POISSON ROUGHENING AND THE ANTI-PHASE INTENSITY WITHOUT INTERLAYER TRANSPORT

When every deposited atom stays in the layer on which it arrives, the exposed levels of a growing crystal follow a Poisson distribution. After N monolayers the rms roughness is c√N, where c is the layer height, and the specular intensity at the anti-phase condition has fallen by the factor exp(−4N), without oscillation. Both results follow from one balance equation for the exposed area.

1. Premises and conventions

Layers parallel to the surface are numbered upward with spacing c. The top layer of the flat substrate is n = 0. The coverage θ_n is the fraction of the lattice sites of layer n that are occupied, and every layer has the same number of sites per area. The deposited amount N is the number of deposited atoms divided by the number of sites in one layer, so N = 1 is one monolayer.

The growth model rests on these premises.

(a) The incoming flux is uniform over the projected surface area, no part of the surface shadows another, and every atom sticks.

(b) Each occupied site is supported by the layer below. There are no overhangs and no buried vacancies.

(c) An atom that lands on exposed layer n joins layer n + 1 and remains in it. It may move sideways within that layer, but it neither descends nor climbs over a step edge. This is the limit of a strong step-edge barrier in which the rate of descent is set to zero.

(d) The area considered is large enough for the coverages to be treated as smooth, deterministic functions of N.

By (b), the fraction of the area where layer n is exposed is

p_n = θ_n − θ_(n+1), n ≥ 0. (1)

The substrate is full, so θ_n = 1 for n ≤ 0. The definition of N gives

θ_1 + θ_2 + θ_3 + ... = N. (2)

Since this sum is finite, θ_n tends to zero as n → ∞. Summing (1) from n = m upward then makes all intermediate terms cancel:

θ_m = p_m + p_(m+1) + p_(m+2) + ..., m ≥ 0. (3)

For m = 0 this states that the exposed fractions add up to 1.

2. The balance of exposed area

Deposit a further small amount dN. By (a), the fraction p_n of the new atoms lands on exposed layer n. By (c), all of these atoms enter layer n + 1. Therefore

dθ_(n+1)/dN = p_n, n ≥ 0. (4)

Differentiate (1) and insert (4). For n ≥ 1,

dp_n/dN = p_(n−1) − p_n. (5)

For n = 0 the coverage θ_0 = 1 does not change, and

dp_0/dN = −p_0. (6)

Equation (5) has a direct reading. Exposed area at level n is created by atoms that land on level n − 1 and is lost to atoms that land on level n. The initial flat surface has p_0 = 1 and p_n = 0 for n ≥ 1.

Sideways motion does not enter these equations. Diffusion within a layer can gather its atoms into islands and change the lateral pattern, but it changes none of the coverages. The results below therefore do not require neighbouring columns of atoms to have independent heights.

3. Solution

Remove the common loss term by writing

p_n = exp(−N) u_n. (7)

The derivative of the left side is exp(−N)(du_n/dN − u_n). Inserting this in (5) and (6) leaves

du_0/dN = 0, du_n/dN = u_(n−1) for n ≥ 1, (8)

with u_0(0) = 1 and u_n(0) = 0 for n ≥ 1.

The first equation gives u_0 = 1. Suppose that u_(n−1) = N^(n−1)/(n−1)!. Integration from 0 to N gives

u_n = ∫ from 0 to N of s^(n−1)/(n−1)! ds = N^n/n!. (9)

By induction this holds for every n ≥ 0, and

p_n = exp(−N) N^n/n!. (10)

This is the Poisson distribution with mean N. The coverages follow by integrating (4):

θ_n = ∫ from 0 to N of exp(−s) s^(n−1)/(n−1)! ds, n ≥ 1. (11)

Each θ_n is smaller than 1 at any finite N, because the integral of the same positive function from 0 to ∞ equals 1. No layer is completed at a finite deposit, even when many layers have been started above it.

4. Roughness

Define the generating function

G(z) = Σ p_n z^n, with the sum over n ≥ 0. (12)

With (10), the exponential series gives

G(z) = exp(−N) Σ (Nz)^n/n! = exp[N(z − 1)]. (13)

The series converges for every complex z, so it may be differentiated term by term. At z = 1 the first two derivatives are

G′(1) = Σ n p_n = N, (14)

G″(1) = Σ n(n − 1) p_n = N². (15)

The mean level is therefore N, in agreement with (2). The mean square level is

Σ n² p_n = G″(1) + G′(1) = N² + N. (16)

Subtracting the square of the mean leaves a variance of N. The height of an exposed point at level n is h = cn, so the rms deviation of the height from its mean is

σ = c√N. (17)

The roughness is an average over the area. It contains no lateral length, for the reason given at the end of section 2.

5. Specular amplitude of a stepped crystal

Consider X-ray scattering in the kinematic approximation: each atom scatters the incident wave once, and refraction is neglected. In the specular direction the momentum transfer, expressed as a wavevector, has magnitude Q and points along the surface normal. The phase difference between adjacent layers is

φ = Qc. (18)

Since Q has no component in the surface plane, a lateral shift between layers adds no phase. The stacking sequence of an fcc crystal along [111] therefore does not affect the specular amplitude.

Let film and substrate consist of the same element, and let each atom have the same scattering factor f, including the same thermal factor. The amplitude per lateral site is a sum over all layers, each weighted by its coverage. To make the sum over the deep substrate converge, give the wave a weak attenuation per layer, ε > 0, and let ε → 0 at the end. With w = exp(ε + iφ),

A = f Σ θ_n w^n, with the sum over all integers n. (19)

Deeper layers have more negative n and hence smaller |w^n|, as attenuation requires.

Equation (3) expresses θ_n through the exposed fractions. For n ≤ 0 the same statement reads 1 = Σ p_m. Each exposed fraction p_m thus contributes a column of atoms filled from great depth up to level m:

A = f Σ_m p_m Σ_(n≤m) w^n. (20)

The order of summation may be changed because the double sum converges absolutely: |w| > 1 makes each inner geometric series converge, and the factorial in p_m makes the outer series converge. The inner sum is

Σ_(n≤m) w^n = w^m/(1 − 1/w). (21)

For the bare substrate p_0 = 1, and its amplitude is A_0 = f/(1 − 1/w). The ratio is

A/A_0 = Σ p_m w^m = G(w). (22)

The contribution of the buried crystal has become a common factor, and the ratio depends on the exposed levels alone. Now let ε → 0 at a phase φ that is not a multiple of 2π, so that A_0 stays finite. With (13),

A/A_0 = exp[N(exp(iφ) − 1)]. (23)

The real part of the exponent is −N(1 − cos φ). The imaginary part changes the phase of the wave but not its intensity. The specular intensity relative to the bare surface is therefore

I/I_0 = exp[−2N(1 − cos φ)]. (24)

6. The anti-phase condition

At the anti-phase condition φ is an odd multiple of π. Waves from adjacent levels then have opposite signs, cos φ = −1, and (24) becomes

I/I_0 = exp(−4N). (25)

The derivative with respect to N is −4 exp(−4N), which is negative for every N. The intensity falls monotonically and has neither minima nor maxima at finite N > 0.

A second route shows why. Let E be the exposed fraction on even levels and O the exposed fraction on odd levels. At anti-phase the amplitude ratio is S = E − O. An atom that lands on an even level replaces even area by odd area, and an atom that lands on an odd level does the reverse. Uniform flux makes the two transfer rates equal to E and O:

dE/dN = O − E, dO/dN = E − O. (26)

Subtraction gives

dS/dN = −2S, S(0) = 1, (27)

so that S = exp(−2N), and its square is (25). The net transfer stops when E = O. The amplitude approaches this balance from the positive side and does not cross it.

Perfect layer-by-layer growth provides the contrasting case. Suppose that k layers are full and the next has coverage x, with 0 ≤ x ≤ 1. Then p_k = 1 − x, p_(k+1) = x, and

I/I_0 = (1 − 2x)². (28)

The intensity vanishes at half coverage and returns to 1 at each completed layer. Here every atom is incorporated at the lower level until that level is covered, so the transfer between even and odd area continues through E = O. This is the source of the oscillation.

The two cases start alike. At N = 0 the slope of exp(−4N) is −4, and so is the slope of (1 − 2N)². The second derivatives are 16 and 8. The initial slope of the anti-phase intensity therefore carries no information that separates these two modes of growth; the difference begins with the curvature.

The layer-by-layer intensity falls to zero at half coverage and returns to 1 at N = 1, whereas without interlayer transport the intensity only decreases, to 0.0183 at N = 1. The curves show (25) and, for the first layer, (28) with k = 0 and x = N, both at the anti-phase condition. They leave N = 0 with a common tangent and then separate.

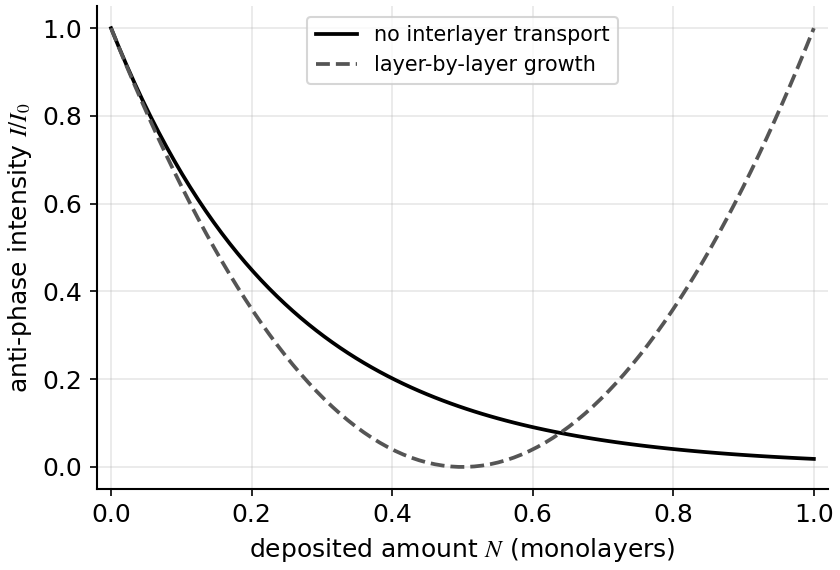

7. Why the Gaussian roughness factor does not apply at anti-phase

For a continuous Gaussian distribution of heights with standard deviation σ, the average of exp(iQh) about the mean height is exp(−Q²σ²/2). The corresponding intensity factor is exp(−Q²σ²). Inserting σ² = c²N from (17) would give

exp(−Nφ²). (29)

The Poisson result (24) has a different exponent. Its expansion for small phase is

2N(1 − cos φ) = N(φ² − φ⁴/12 + ...). (30)

The two factors agree when φ is small and Nφ⁴/12 is much smaller than 1. At φ = π the Gaussian factor would be exp(−π²N) instead of exp(−4N). The variance of the height is the same in both distributions, but their shapes differ. The exponent in (23) has the series N[iφ + (iφ)²/2! + (iφ)³/3! + ...], so every cumulant of the Poisson distribution of levels equals N, whereas the cumulants of a Gaussian distribution beyond the second are zero. The even cumulants from the fourth onward supply the terms that follow φ² in (30). At φ = π they change the exponent of the intensity from −π²N to −4N.

8. A finite coherent area

Premise (d) can be replaced by a simple model of a finite area. Let the coherently illuminated area consist of M equal flat patches, and let their levels be drawn independently from (10). At anti-phase, patch j contributes s_j = +1 for an even level and s_j = −1 for an odd level. The amplitude ratio is

S_M = (s_1 + s_2 + ... + s_M)/M. (31)

The square of the sum contains M terms s_j² = 1 and M(M − 1) products of different patches. Independence gives each product the mean S², where S = exp(−2N). Hence

mean of S_M² = [M + M(M − 1)S²]/M² = S² + (1 − S²)/M. (32)

The first term is the coherent specular intensity exp(−4N). The second is diffuse intensity that reaches the specular direction, and it vanishes as M → ∞. The terms are equal when (M + 1)S² = 1, that is, at

N* = ln(M + 1)/4. (33)

For N < N* the coherent term is the larger one. 

9. Numerical illustration: two monolayers on a (111) surface

Take a model of Pt on Pt(111) with a strong step-edge barrier, represented by premise (c), after N = 2 monolayers. The layer height is an assumed parameter, c = 0.23 nm, so the lengths and angles below belong to the model. The X-ray wavelength is λ = 0.1 nm.

Roughness. Equation (17) gives

σ = c√N = 0.325 nm.

Exposed levels. Equation (10) gives the following area fractions.

Level 0 (bare substrate): 0.135
Level 1: 0.271
Level 2: 0.271
Level 3: 0.180
Level 4: 0.0902
All higher levels together: 0.0527

The first layer has the coverage θ_1 = 1 − p_0 = 0.865, and the second has θ_2 = 1 − p_0 − p_1 = 0.594. Neither is complete, although the deposited material would suffice for two full layers.

Diffraction geometry. The first anti-phase condition is Qc = π, or Q = 13.7 nm⁻¹. For a glancing angle α between beam and surface, Q = 4π sin α/λ. Therefore

sin α = λ/(4c), α = 6.24 degrees.

Intensity. The even levels expose the fraction E = (1 + exp(−2N))/2 = 0.5092 of the area, and the odd levels expose O = 0.4908. Their difference is the amplitude ratio S = 0.0183. Its square is the specular intensity relative to the bare surface:

I/I_0 = exp(−4N) = 3.35 × 10⁻⁴.

Perfect layer-by-layer growth would give I/I_0 = 1 at the same deposit, by (28). The Gaussian factor exp(−π²N) would give 2.68 × 10⁻⁹, which is too small by a factor of 1.25 × 10⁵.

Finite area. With an assumed number of M = 10⁶ independent patches, the diffuse term in (32) is 1.00 × 10⁻⁶. This is less than one hundredth of the coherent term. The two terms would become equal at N* = 3.45 monolayers, so the deposit of 2 monolayers lies in the range where the coherent term is the larger one.